Dear colleague,

Three electrons shared between two equivalent orbitals form a bond if the overlap of the orbitals is below 1/3, and under one further premise this bond is strongest at an overlap of 3 − 2√2. I derive both statements for you within a one-electron model, compare the bond with that of two electrons, and then put in numbers for a model of the hemibonded cation (H₂S)₂⁺.

Take two equivalent fragments, 1 and 2, at a distance R. Each contributes one real, normalised orbital, χ₁ or χ₂, and the molecular orbitals are linear combinations of these two. With a real, Hermitian, effective one-electron Hamiltonian h, define

  α = ⟨χ₁|h|χ₁⟩ = ⟨χ₂|h|χ₂⟩,  β = ⟨χ₁|h|χ₂⟩,  S = ⟨χ₁|χ₂⟩.

These are the Coulomb integral, the resonance integral and the overlap. The equality of the two diagonal elements is what I mean by degenerate orbitals. I ask you to grant four premises, which set the range of validity of what follows.

(a) The relative sign of the orbitals is chosen to make S positive, and 0 < S < 1. Both S and β tend to zero as the fragments separate.

(b) The operator h does not depend on how the orbitals are occupied, and α does not depend on R. An electron on a separated fragment therefore has the energy α.

(c) The total energy is a constant plus the sum of the orbital energies of the electrons, with at most two electrons in an orbital. All dependence on R is thus carried by the orbital energies.

(d) The combination γ = β − αS is negative.

For n electrons I write ΔE(ne) for the energy of the pair minus that of the separated fragments, so that a negative value means stabilisation. If you shift the zero of energy by adding a constant C to h, then α becomes α + C and β becomes β + CS. The shift cancels in γ, so premise (d) does not depend on the choice of zero.

The first step is to find the levels. The orbital ψ = c₁χ₁ + c₂χ₂ has the energy

  ε = [α(c₁² + c₂²) + 2βc₁c₂] / [c₁² + c₂² + 2Sc₁c₂].

By the variation principle, ε must be stationary with respect to both coefficients. Multiply through by the denominator, differentiate with respect to c₁ and c₂ in turn, and set the derivatives of ε to zero. This gives the secular equations

  (α − ε)c₁ + (β − εS)c₂ = 0,
  (β − εS)c₁ + (α − ε)c₂ = 0.

A nonzero solution requires a vanishing determinant, which is a difference of two squares and factorises:

  (α − ε)² − (β − εS)² = [α + β − ε(1 + S)][α − β − ε(1 − S)] = 0.

The first factor gives a root with c₂ = c₁, and the second a root with c₂ = −c₁. With the normalisation c₁² + c₂² + 2Sc₁c₂ = 1, the solutions are

  ε₊ = (α + β)/(1 + S),  ψ₊ = (χ₁ + χ₂)/√[2(1 + S)],
  ε₋ = (α − β)/(1 − S),  ψ₋ = (χ₁ − χ₂)/√[2(1 − S)].  (1)

Subtracting α from each level and putting the difference over a common denominator gives

  ε₊ − α = γ/(1 + S),  ε₋ − α = −γ/(1 − S).  (2)

Because γ is negative, ψ₊ is the bonding orbital and lies below α, while ψ₋ is antibonding and lies above it. The antibonding level rises by more than the bonding level falls, in the ratio (1 + S)/(1 − S).

Now fill the levels from the bottom. By premises (b) and (c), each electron contributes the shift (2) of the level that it occupies. One, two and four electrons give

  ΔE(1e) = γ/(1 + S),
  ΔE(2e) = 2γ/(1 + S),
  ΔE(4e) = 2γ/(1 + S) − 2γ/(1 − S) = −4γS/(1 − S²).  (3)

The first two are negative and the last is positive throughout 0 < S < 1. With three electrons, two occupy ψ₊ and one occupies ψ₋, so that

  ΔE(3e) = 2γ/(1 + S) − γ/(1 − S) = γ[2(1 − S) − (1 + S)]/(1 − S²).

Collecting the terms in the bracket gives the first result:

  ΔE(3e) = (β − αS)(1 − 3S)/(1 − S²).  (4)

The first factor is negative by (d), and the denominator is positive by (a). Hence ΔE(3e) is negative if and only if

  S < 1/3.  (5)

At S = 1/3 the ratio (1 + S)/(1 − S) equals 2, and the one antibonding electron cancels the gain of the two bonding electrons. At larger overlap the interaction is repulsive. No relation between β and S beyond premise (d) has entered this condition.

You can read the same condition from the electron density, 2ψ₊² + ψ₋². Inserting the orbitals (1) turns it into P₁₁χ₁² + P₂₂χ₂² + 2P₁₂χ₁χ₂, with

  P₁₁ = P₂₂ = 1/(1 + S) + 1/[2(1 − S)] = (3 − S)/[2(1 − S²)],
  P₁₂ = 1/(1 + S) − 1/[2(1 − S)] = (1 − 3S)/[2(1 − S²)].

The integral of the cross term over all space is the Mulliken overlap population,

  q(S) = 2P₁₂S = S(1 − 3S)/(1 − S²).  (6)

Comparison with (4) shows that ΔE(3e) = γq/S, so the pair is bound precisely when its overlap population is positive. Assigning half of q to each fragment gives the gross population P₁₁ + q/2 = 3/2. If a neutral fragment has two electrons in its orbital, each half of the three-electron pair therefore carries half a positive elementary charge.

To find the best overlap we need to know how β varies with S, and for this I add a fifth premise.

(e) The resonance integral has the Wolfsberg–Helmholz form β = KαS, with a constant K > 1. Energies are measured from that of a free electron at rest, and α < 0.

Then γ = (K − 1)αS, which satisfies (d). Define the positive energy W = (K − 1)|α|, so that γ = −WS and

  ΔE(3e) = −W S(1 − 3S)/(1 − S²) = −W q(S).  (7)

Since W is a constant, the stabilisation is largest where q is largest. The quotient rule gives

  dq/dS = [(1 − 6S)(1 − S²) + 2S²(1 − 3S)]/(1 − S²)² = (S² − 6S + 1)/(1 − S²)².

The numerator vanishes at S = 3 − 2√2 and at S = 3 + 2√2. These roots have the product 1, and the second lies outside the range (a). Calling the first S₀, we have

  dq/dS = (S − S₀)(S − 1/S₀)/(1 − S²)².  (8)

This is positive for 0 < S < S₀ and negative for S₀ < S < 1. The largest stabilisation in the whole range is therefore reached at

  S₀ = 3 − 2√2 ≈ 0.172,  (9)

whatever the values of α and K allowed by (e).

The depth of the minimum follows from the quadratic itself. Since S₀² = 6S₀ − 1, we have 1 − S₀² = 2(1 − 3S₀), and (6) reduces to q(S₀) = S₀/2. The largest stabilisation is thus

  D = WS₀/2 = (3/2 − √2)(K − 1)|α| ≈ 0.0858 (K − 1)|α|.  (10)

For the curvature, differentiate (8) at S₀. Every term that retains the factor S − S₀ vanishes there, which leaves

  d²q/dS² = (S₀ − 1/S₀)/(1 − S₀²)² = −1/[S₀(1 − S₀²)] at S = S₀.  (11)

To see why there is an optimum, sort the electrons by spin. The two of like spin occupy ψ₊ and ψ₋ and contribute half of the four-electron repulsion in (3). The electron of opposite spin occupies ψ₊ and contributes a one-electron bond. Under premise (e) this reads

  ΔE(3e) = ΔE(1e) + ΔE(4e)/2 = −WS/(1 + S) + 2WS²/(1 − S²).

The attraction begins in first order in S and the repulsion in second order. Their slopes balance at S₀, and their values balance at 1/3.

Sorting the electrons by spin gives the attraction and the repulsion that I plot here against S, together with their sum ΔE(3e), in units of W so that the curves hold for any α and K allowed by (e). You can see the sum follow the attraction at small overlap, pass through its minimum of −0.0858 W at S₀ ≈ 0.172, and turn positive beyond S = 1/3, where the repulsion outweighs the attraction.

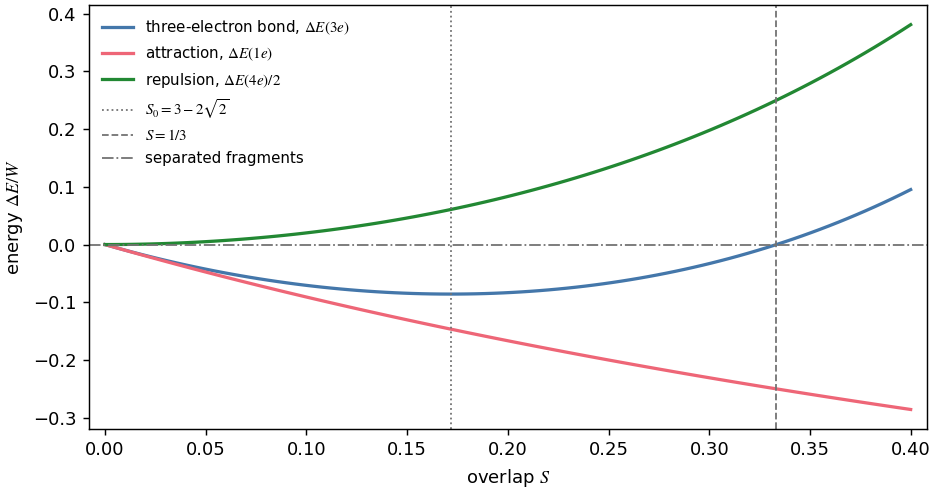

Next compare the three-electron bond with the two-electron bond at the same α, β and S. On dividing (4) by the second line of (3), γ cancels, so premise (e) is not needed:

  ΔE(3e)/ΔE(2e) = (1 − 3S)/[2(1 − S)] = 1/2 − S/(1 − S).  (12)

As S tends to zero the ratio tends to 1/2: at small overlap the three-electron bond has half the strength of the two-electron bond. At any overlap in the range (a) the ratio falls short of 1/2 by S/(1 − S). At the optimum this shortfall is (√2 − 1)/2, and the ratio is 1 − 1/√2 ≈ 0.293.

For the numerical illustration, I model (H₂S)₂⁺ as two rigid, equivalent H₂S units, with R the distance between the sulfur nuclei. Each unit is represented by one sulfur 3p lone-pair orbital directed along the line joining those nuclei. The separated fragments are H₂S, with two electrons in this orbital, and H₂S⁺, with one. I take the orbitals to be of Slater form,

  χᵢ = N rᵢ zᵢ exp(−ζrᵢ),  N² = 2ζ⁷/(15π),  i = 1, 2.

Here rᵢ is the distance from nucleus i, and zᵢ is the axial coordinate measured from that nucleus towards the other, so that the lobes facing each other are both positive. The assumed parameters are α = −10 eV, K = 1.75 and ζ = 1.8/a₀, where a₀ is the Bohr radius. The energies, distances and frequency below belong to this model.

To turn overlaps into distances we need S(R). Use the spheroidal coordinates ξ = (r₁ + r₂)/R, running from 1 to ∞, and η = (r₁ − r₂)/R, running from −1 to 1, together with the azimuth φ. In these coordinates

  r₁r₂ = (R/2)²(ξ² − η²),  z₁z₂ = (R/2)²(1 − ξ²η²),

and the volume element is (R/2)³(ξ² − η²) dξ dη dφ. The azimuth contributes 2π, and with p = ζR the overlap becomes

  S = (p⁷/480) ∫∫ (ξ² − η²)²(1 − ξ²η²) exp(−pξ) dη dξ.

Integration over η leaves exp(−pξ) multiplied by the polynomial

  Q(ξ) = −2ξ⁶/3 + 14ξ⁴/5 − 34ξ²/21 + 2/5.

Repeated integration by parts expresses the remaining integral as exp(−p) times the sum of Q⁽ʲ⁾(1)/pʲ⁺¹ over j from 0 to 6, where Q⁽ʲ⁾ is the jth derivative. The result is

  S = exp(−p)[−1 − p − 9p²/25 − 2p³/75 + (34p⁴ + 13p⁵ + 3p⁶)/(3²·5²·7)],  (13)

and its slope is

  dS/dp = p exp(−p)[441 + 441p + 178p² + 31p³ + 5p⁴ − 3p⁵]/(3²·5²·7).  (14)

The coefficients in the last bracket change sign once, so by Descartes' rule of signs it has a single positive root. This lies at p = 5.93, or R = 1.74 Å, where S reaches its maximum of 0.385. Beyond that distance S falls monotonically to zero. I restrict the model to this outer branch, on which premise (a) holds and each overlap corresponds to one distance.

Solving (13) for S = 1/3 gives R = 2.12 Å. By (5), the model cation is unbound with respect to H₂S + H₂S⁺ on the part of the branch inside this distance, and bound at all greater distances. Solving (13) for S = S₀ gives p = 9.34, so the energy minimum lies at Rₑ = 2.75 Å.

The assumed parameters give W = 7.50 eV, and at the minimum β = -3.003 eV and γ = -1.287 eV. By (2), the bonding level lies 1.098 eV below α and the antibonding level 1.553 eV above it. Twice the first of these shifts minus the second is the well depth of (10),

  D = 0.643 eV, or 62.1 kJ/mol,

measured from the bottom of the energy curve. Two electrons at the same overlap would be stabilised by 2.197 eV, so the three-electron bond has the fraction 0.293 of that strength. If you pull the units apart to R = 4 Å, the overlap drops to 0.0204 and the ratio (12) rises to 0.479, closer to its limit of 1/2.

The curvature of the well gives the stretching frequency. In the second derivative of (7) with respect to R, the term containing dq/dS vanishes at the minimum. With (11) and dS/dR = ζ dS/dp, the force constant is

  k = Wζ²(dS/dp)²/[S₀(1 − S₀²)].

Equation (14) gives dS/dp = −0.0677 at the minimum, so k = 38.2 N/m. Two rigid units, each of mass M = 34 amu, moving along the axis have the reduced mass M/2. With c the speed of light, their harmonic wavenumber is √(2k/M)/(2πc) = 195 cm⁻¹.

If you change the assumed parameters, the well depth scales as W and is independent of ζ, the equilibrium distance scales as 1/ζ and is independent of α and K, and the wavenumber scales as ζ√W. The limiting overlap 1/3 and the optimum overlap 3 − 2√2 depend on none of the three parameters.